Switch on a temperature gradient in a crystal and, before collisions have had time to act, the effective conductivity grows linearly in time. Each phonon mode adds $Cv_x^2$ to the slope, where $C$ is its heat capacity and $v_x$ its group velocity along the gradient. The same weight returns in steady-state estimates that give all modes one common lifetime. Anyone who computes it must decide how much physics to pay for: classical heat capacities, the transverse branches alone, or all branches with Bose statistics.

The map compares the longitudinal branch with the two transverse branches together, for a simple cubic lattice model with cell edge $a$ and sound speeds of 46 and 30 Å/ps, close to those of InP along [100].

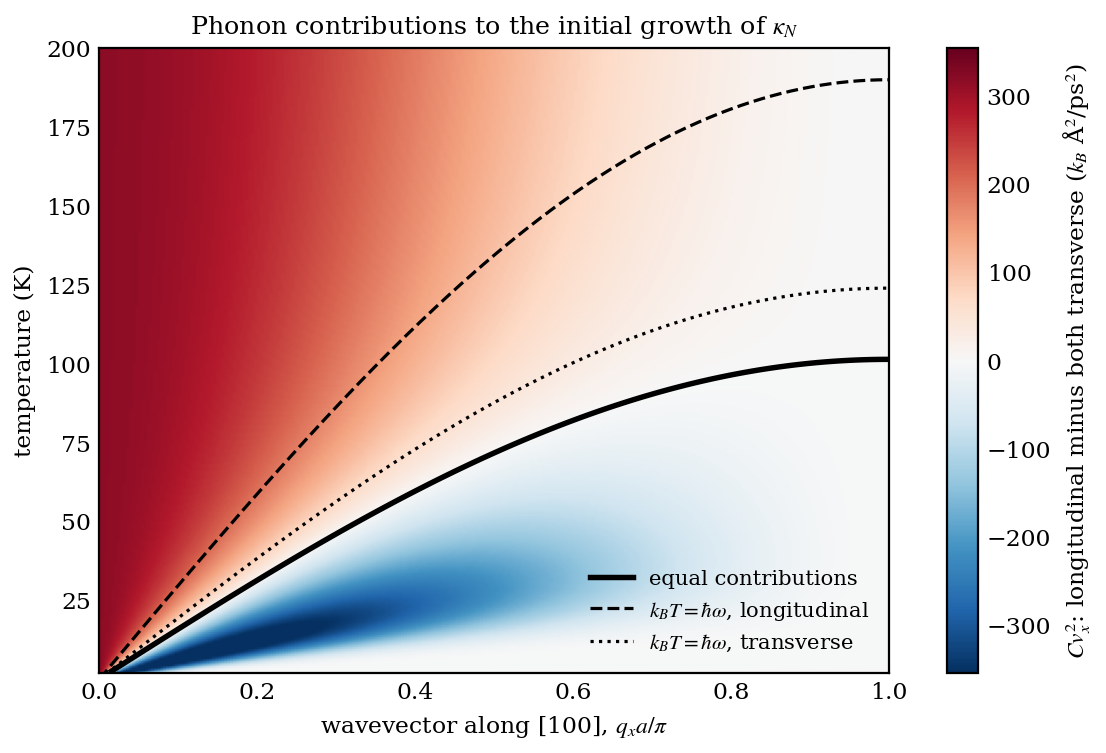

**Classical heat capacities** set $C=k_B$ for every mode, as harmonic modes have in classical molecular dynamics. Only the speeds then matter, and since $46^2=2116$ exceeds $2\times30^2=1800$, the longitudinal branch would lead at every wavevector short of the zone edge. The whole map would be red. All the blue is therefore quantum freezing, which reaches the higher-frequency longitudinal branch first.

To see where the classical shortcut is good enough, use

$$\frac{C}{k_B}=\left[\frac{x/2}{\sinh(x/2)}\right]^2,\qquad x=\frac{\hbar\omega}{k_BT}.$$

On the dashed curve $x=1$ for the longitudinal branch and $30/46=0.65$ for the transverse ones, so $C/k_B$ is 0.921 and 0.965. The classical total is only 6% too large there. The classical *difference* between the branches is about 50% too large, because it is a small remainder of two large numbers. Above the dashed curve, then, classical weights serve well for the total slope, but a question about which branch carries how much needs a higher temperature still.

**Transverse branches alone** spare you the longitudinal data. Their territory lies below the darkest blue, not in it. Go up the vertical line at $q_xa/\pi=0.4$ and compare the temperature of the deepest colour with that of the dotted curve: the ratio is about one third. There $x\approx3$ for the transverse modes and 4.6 for the longitudinal one, and the contributions, apart from a common velocity factor, are

$$1800\times0.496\approx893,\qquad 2116\times0.217\approx459 .$$

The longitudinal branch still supplies half as much as the transverse pair. The colour is deepest where the gap is widest in absolute terms; the ratio keeps falling on further cooling, while the blue fades because both sides freeze. At one sixth of the dotted temperature the longitudinal share of the total is down to about 10%, a reasonable limit for leaving it out.

This makes a quick test for any chosen temperature. At 15 K, find where the dotted curve reaches $6\times15=90$ K; to the right of that wavevector, transverse modes suffice. At 50 K the dotted curve would have to reach 300 K, which it never does. So although much of the 50 K line runs through blue, no part of it allows the longitudinal branch to be dropped at this tolerance.

**All branches with Bose statistics** are needed in between, and the solid line shows why. On it, transverse modes alone give exactly half the total, while classical weights overshoot by about 23%. Neither shortcut is a mild approximation there.

The choice cannot be made from temperature alone. Follow the 50 K line from the left edge: up to its crossing with the dashed curve, classical weights will do, and beyond it you need the full expression. At 15 K all three regimes occur along the same line, with long waves still classical while short ones are frozen. A calculation that sums over the zone can therefore switch method mode by mode, or simply use the full expression throughout, which is the safer choice when the frequencies of all branches are already at hand.

Two cautions apply when carrying this over to a material. The pale strip at the right edge reflects vanishing group velocity, so errors in $C$ cost little there along this direction. And the model's transverse frequencies are too high near the zone edge for InP, so the boundaries in that region should be redrawn from the real dispersion. The rule in terms of $x$ is the part to keep for long waves, where the speeds fix both the frequencies and the velocities.